\section*{Stability limit of a wetting film in a cylindrical pore}

I consider a rigid, infinitely long cylindrical pore of radius $R$ that exchanges molecules with an ideal vapour at temperature $T$ and pressure $p$. The relative pressure is $x=p/p_{\rm sat}<1$, where $p_{\rm sat}$ is the saturation pressure over the flat liquid. A liquid film of thickness $t$ coats the wall and leaves a vapour core of radius $r=R-t$. I treat the liquid as an incompressible continuum of molar volume $V_m$, with a sharp surface whose tension $\gamma$ is independent of thickness and curvature. The wall acts through the disjoining pressure
\begin{equation}
\Pi(t)=\frac{A}{6\pi t^3},\qquad A>0 .
\label{eq:Pi}
\end{equation}
My sign convention is that adding a volume $dV$ of liquid at the free surface lowers the wall energy by $\Pi\,dV$, so positive $A$ favours a thicker film. I take \eqref{eq:Pi} to hold at the local thickness, with no correction for the curvature of the wall. I exclude thermal activation over barriers, so the film stays in a local minimum of the grand potential as long as that minimum exists. With $R_g$ the gas constant, I also assume $p_{\rm sat}V_m\ll R_gT$.

\subsection*{Problem 1. The cost of liquid in an undersaturated vapour}

Find the change of grand potential when a unit volume of vapour is replaced by bulk liquid at the same chemical potential.

\paragraph{Solution.}
The chemical potential of the ideal vapour differs from its saturation value by $R_gT\ln x$. For the incompressible liquid $d\mu=V_m\,dp_l$, so bulk liquid at this chemical potential has the pressure $p_l=p_{\rm sat}+(R_gT/V_m)\ln x$. The grand potential per volume of a bulk phase is minus its pressure. The cost is therefore $p-p_l=P-p_{\rm sat}(1-x)$, where
\begin{equation}
P=\frac{R_gT}{V_m}\ln\frac1x .
\label{eq:P}
\end{equation}
Since $1-x\le\ln(1/x)$, the term $p_{\rm sat}(1-x)$ is at most the fraction $p_{\rm sat}V_m/(R_gT)$ of $P$. I drop it under my premise and keep $P$ as the cost per volume. At fixed temperature, $P$ falls to zero as $x$ rises to one.

\subsection*{Problem 2. The isotherm of the film}

Find the grand potential $\omega(t)$ per unit pore length, measured from the filled pore, and the condition for a stationary film.

\paragraph{Solution.}
I start from the filled pore and open a core of radius $r$. Per unit length this creates the surface area $2\pi r$ and removes the liquid volume $\pi r^2$. Removing the shell between the distances $s$ and $s+ds$ from the wall raises the wall energy by $2\pi(R-s)\Pi(s)\,ds$, which adds up to
\begin{equation}
W(t)=\int_t^R 2\pi(R-s)\,\Pi(s)\,ds=\frac{A\,(R-t)^2}{6Rt^2}.
\end{equation}
The three contributions give
\begin{equation}
\omega(t)=2\pi\gamma r+\frac{A r^2}{6Rt^2}-\pi r^2P .
\label{eq:omega}
\end{equation}
Using $dr/dt=-1$ and $dW/dt=-2\pi r\Pi$, I obtain
\begin{equation}
\frac{d\omega}{dt}=2\pi r\,[P-f(t)],\qquad
f(t)=\frac{A}{6\pi t^3}+\frac{\gamma}{R-t}.
\label{eq:slope}
\end{equation}
A film with $0<t<R$ is stationary when $P=f(t)$. Together with \eqref{eq:P}, this is the isotherm: the disjoining pressure and the Laplace pressure of the cylindrical surface jointly balance the undersaturation.

\subsection*{Problem 3. The limiting thickness}

Determine which stationary films are stable against a uniform change of thickness, and find the thickness $t_c$ at which stability ends.

\paragraph{Solution.}
At a stationary point \eqref{eq:slope} gives $\omega''=-2\pi r f'(t)$, so the film is a local minimum where $f'<0$. The derivatives are
\begin{equation}
f'(t)=-\frac{A}{2\pi t^4}+\frac{\gamma}{(R-t)^2},\qquad
f''(t)=\frac{2A}{\pi t^5}+\frac{2\gamma}{(R-t)^3}>0 .
\end{equation}
The function $f$ is thus convex, and it diverges both at $t\to0$ and at $t\to R$. It has a single minimum, whose position I call $t_c$ and whose value I call $P_c$. Setting $f'=0$ and taking the positive square root, I find
\begin{equation}
R-t_c=t_c^2\sqrt{\frac{2\pi\gamma}{A}} .
\label{eq:limit}
\end{equation}

For $P>P_c$ the equation $P=f(t)$ has two roots. The one below $t_c$ is the stable film, and the one above $t_c$ is the maximum of $\omega$ that separates this film from the filled pore. The roots approach each other as $P$ falls and merge at $P=P_c$. For $P<P_c$ equation \eqref{eq:slope} gives $d\omega/dt<0$ throughout $0<t<R$, so the film thickens until the pore is full.

\subsection*{Problem 4. Undulations of the surface}

Check whether a small undulation destabilises the film before it reaches $t_c$.

\paragraph{Solution.}
With $z$ along the axis and $\theta$ around it, I give the core the radius $\rho=r+\epsilon\cos(kz+m\theta)$, where $m$ is an integer and $k$ and $m$ are not both zero. Writing partial derivatives as subscripts, I expand the area per $dz\,d\theta$ to second order in $\epsilon$:
\begin{equation}
\sqrt{\rho^2(1+\rho_z^2)+\rho_\theta^2}
=\rho+\frac r2\,\rho_z^2+\frac{\rho_\theta^2}{2r}+O(\epsilon^3).
\end{equation}
The gradient terms add $(\pi\gamma\epsilon^2/2)(rk^2+m^2/r)$ to the mean grand potential per length. The remaining terms are $\omega$ at the local thickness. Their linear part vanishes for a stationary film, and their quadratic part averages to $\omega''\epsilon^2/4$. The sum is
\begin{equation}
\Delta\omega=\frac{\pi r\epsilon^2}{2}
\left[\gamma\left(k^2+\frac{m^2}{r^2}\right)-f'(t)\right].
\end{equation}
For $t<t_c$ the bracket is positive for every mode. For $t>t_c$ it is negative for the modes with $m=0$ and $k^2<f'/\gamma$. The instability therefore begins at infinite wavelength, at the thickness given by \eqref{eq:limit}.

\subsection*{Problem 5. The condensation pressure}

Find the relative pressure $x_c$ at which the pore fills, and its dependence on $R$.

\paragraph{Solution.}
The pore fills when $P$ falls to $P_c=f(t_c)$. By \eqref{eq:P} this means
\begin{equation}
\ln\frac{1}{x_c}=\frac{V_m}{R_gT}
\left[\frac{A}{6\pi t_c^3}+\frac{\gamma}{R-t_c}\right].
\label{eq:xc}
\end{equation}
To make the result explicit I introduce the length $a=\sqrt{A/(2\pi\gamma)}$ and the ratio $\tau=t_c/a$. Equation \eqref{eq:limit} becomes $R/a=\tau+\tau^2$, with the positive root
\begin{equation}
\tau=\frac12\left(\sqrt{1+\frac{4R}{a}}-1\right).
\label{eq:tau}
\end{equation}
Substituting $A=2\pi\gamma a^2$ and $R-t_c=a\tau^2$ into $f$, I get
\begin{equation}
P_c=\frac{\gamma}{a}\left(\frac{1}{\tau^2}+\frac{1}{3\tau^3}\right)
=\frac{\gamma}{R}\left(1+\frac1\tau\right)\left(1+\frac{1}{3\tau}\right).
\label{eq:Pc}
\end{equation}
In the last form, $\gamma/R$ is the Laplace pressure of a cylindrical surface with the radius of the bare pore. The first bracket equals $R/(R-t_c)$ and accounts for the narrowing of the core, and the second accounts for the disjoining pressure. Both exceed one, so both lower $x_c$. For $R\gg a$ I have $\tau\simeq\sqrt{R/a}$, and hence
\begin{equation}
P_c=\frac{\gamma}{R}\left[1+\frac43\sqrt{\frac aR}+O\!\left(\frac aR\right)\right].
\end{equation}

Because $f'(t_c)=0$, the shift of $t_c$ with $R$ drops out of the derivative of $P_c$:
\begin{equation}
\frac{dP_c}{dR}=-\frac{\gamma}{(R-t_c)^2}<0 .
\label{eq:mono}
\end{equation}
Narrower pores therefore fill at lower relative pressure. At condensation the liquid fraction of the pore volume jumps to one from
\begin{equation}
\phi_c=1-\left(1-\frac{t_c}{R}\right)^2 .
\label{eq:phi}
\end{equation}

\subsection*{Problem 6. The metastable range}

Find the thickness $t_e$ at which the film and the filled pore have equal grand potentials, and show that $t_e<t_c$.

\paragraph{Solution.}
Setting $\omega=0$ in \eqref{eq:omega} gives $P=2\gamma/r+A/(6\pi Rt^2)$. I equate this to $f(t)$ and obtain $\gamma/r=Ar/(6\pi Rt^3)$, or
\begin{equation}
(R-t_e)^2=\frac{3R\,t_e^3}{a^2}.
\label{eq:te}
\end{equation}
Between $0$ and $R$ the left side falls to zero and the right side rises from zero, so there is one root. At $t_c$ the left side equals $t_c^4/a^2$, which is smaller than the right side because $t_c<3R$. Hence $t_e<t_c$, and $P_e=f(t_e)$ exceeds $P_c$.

Along the stable branch $d\omega/dP=-\pi r^2<0$. For $P_c<P<P_e$ the film therefore has $\omega>0$: it is metastable with respect to the filled pore, and the maximum found in Problem 3 keeps it in place.

\subsection*{Problem 7. Condensing C$_4$F$_8$ in a cooled mesoporous low-$k$ film}

I represent C$_4$F$_8$ by a model fluid that stays liquid over the temperatures considered. Its assumed parameters, all independent of temperature, are $\gamma=0.015$~N/m, $V_m=120$~cm$^3$/mol and a molar heat of vaporisation $L=25$~kJ/mol. I represent the low-$k$ film by independent cylindrical pores with assumed radii of 1.5, 2 and 3~nm and an assumed wall constant $A=0.1$~eV. The vapour has the temperature of the sample, and its pressure is held at the value that saturates the flat liquid at an assumed $T_s=240$~K. All the numbers below belong to this model.

(a) Find the temperature $T_c$ at which each pore fills on cooling. (b) For the middle radius, find the temperature interval in which the film is metastable. (c) Find the temperatures at which cooling has filled all the pores without forming bulk liquid on the flat outer surface, and describe the state at $T=245$~K.

\paragraph{Solution.}
(a) For an ideal vapour with constant $L$ and $p_{\rm sat}V_m\ll R_gT$, the Clausius--Clapeyron equation gives $\ln(1/x)=(L/R_g)(1/T_s-1/T)$. Inserting this in \eqref{eq:P}, I find
\begin{equation}
P=\frac{L}{V_m}\left(\frac{T}{T_s}-1\right),\qquad
T_c=T_s\left(1+\frac{V_mP_c}{L}\right).
\label{eq:Tc}
\end{equation}
Cooling lowers $P$ linearly, and each pore fills when $P$ reaches its $P_c$. The length scale is $a=0.412$~nm. From \eqref{eq:tau}, \eqref{eq:phi}, \eqref{eq:Pc} and \eqref{eq:Tc}, with $x_c$ from \eqref{eq:xc} at $T=T_c$, I obtain the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$R$ (nm) & $t_c$ (nm) & $\phi_c$ & $P_c$ (MPa) & $T_c$ (K) & $x_c$\\
\hline
1.5 & 0.607 & 0.645 & 20.6 & 263.7 & 0.324\\
2 & 0.725 & 0.594 & 14.0 & 256.1 & 0.454\\
3 & 0.925 & 0.522 & 8.30 & 249.6 & 0.619\\
\hline
\end{tabular}
\end{center}

The pore of radius 2~nm fills at 16.1~K above $T_s$. The bare-pore term $\gamma/R$ contributes 8.64~K, and the two brackets in \eqref{eq:Pc} multiply this by 1.57 and 1.19.

(b) For this radius the root of \eqref{eq:te} is $t_e=0.415$~nm, which gives $P_e=21.4$~MPa. By \eqref{eq:Tc} this value is reached at 264.6~K. The film is metastable from there down to 256.1~K, an interval of 8.5~K.

(c) On the flat outer surface the Laplace term is absent, so the isotherm is $P=\Pi(t)$ and the thickness is
\begin{equation}
t_{\rm flat}=\left(\frac{A}{6\pi P}\right)^{1/3}.
\end{equation}
This is finite for $T>T_s$ and diverges as $T$ falls to $T_s$. By \eqref{eq:mono} the widest pore fills last, so the required window is
\begin{equation}
240~\mathrm{K}<T<249.6~\mathrm{K}.
\end{equation}
The temperature 245~K lies inside it, with $P=4.34$~MPa and $x=0.774$. Solving \eqref{eq:Pc} for $\tau$ with $P_c$ set to this $P$ gives $\tau=3.05$, which corresponds to the radius $a\tau(1+\tau)=5.09$~nm. Every pore narrower than this has passed its stability limit. All three pore classes of the model are then full of condensate, while the outer surface carries a wetting film 0.581~nm thick.

The plot below shows $T_c$ from \eqref{eq:Tc} against $R$ for the same fluid, with $A=0.1$~eV and $T_s=240$~K, using the full $P_c$ of \eqref{eq:Pc}, its expansion for $R\gg a$ and the bare-pore term $\gamma/R$ alone. Both approximations underestimate $T_c$, most strongly in the narrowest pores. The full curve falls towards $T_s$ as the pores widen and crosses 245~K at $R=5.09$~nm, beyond all three radii of the model.

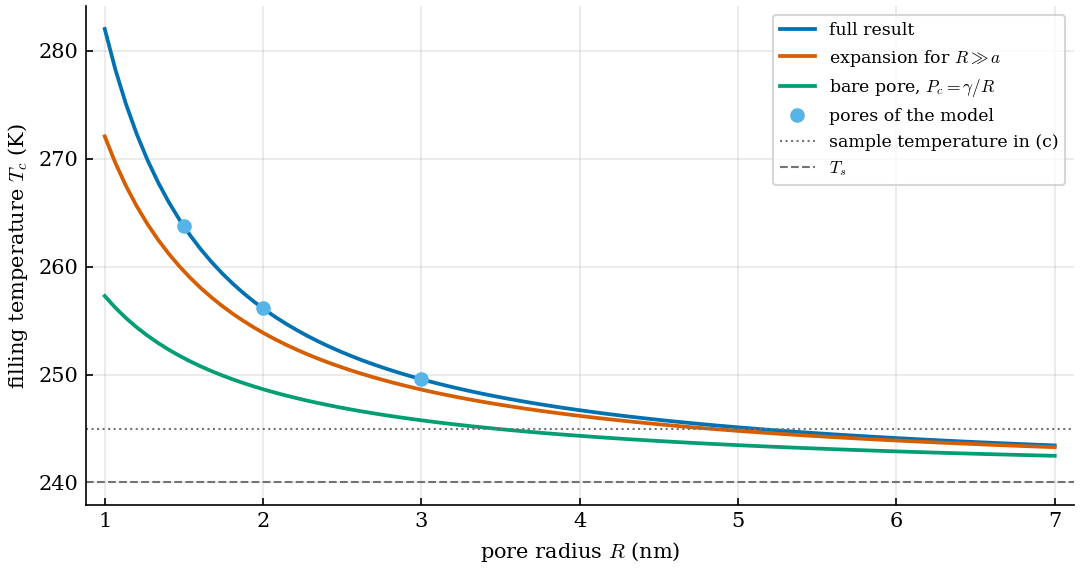

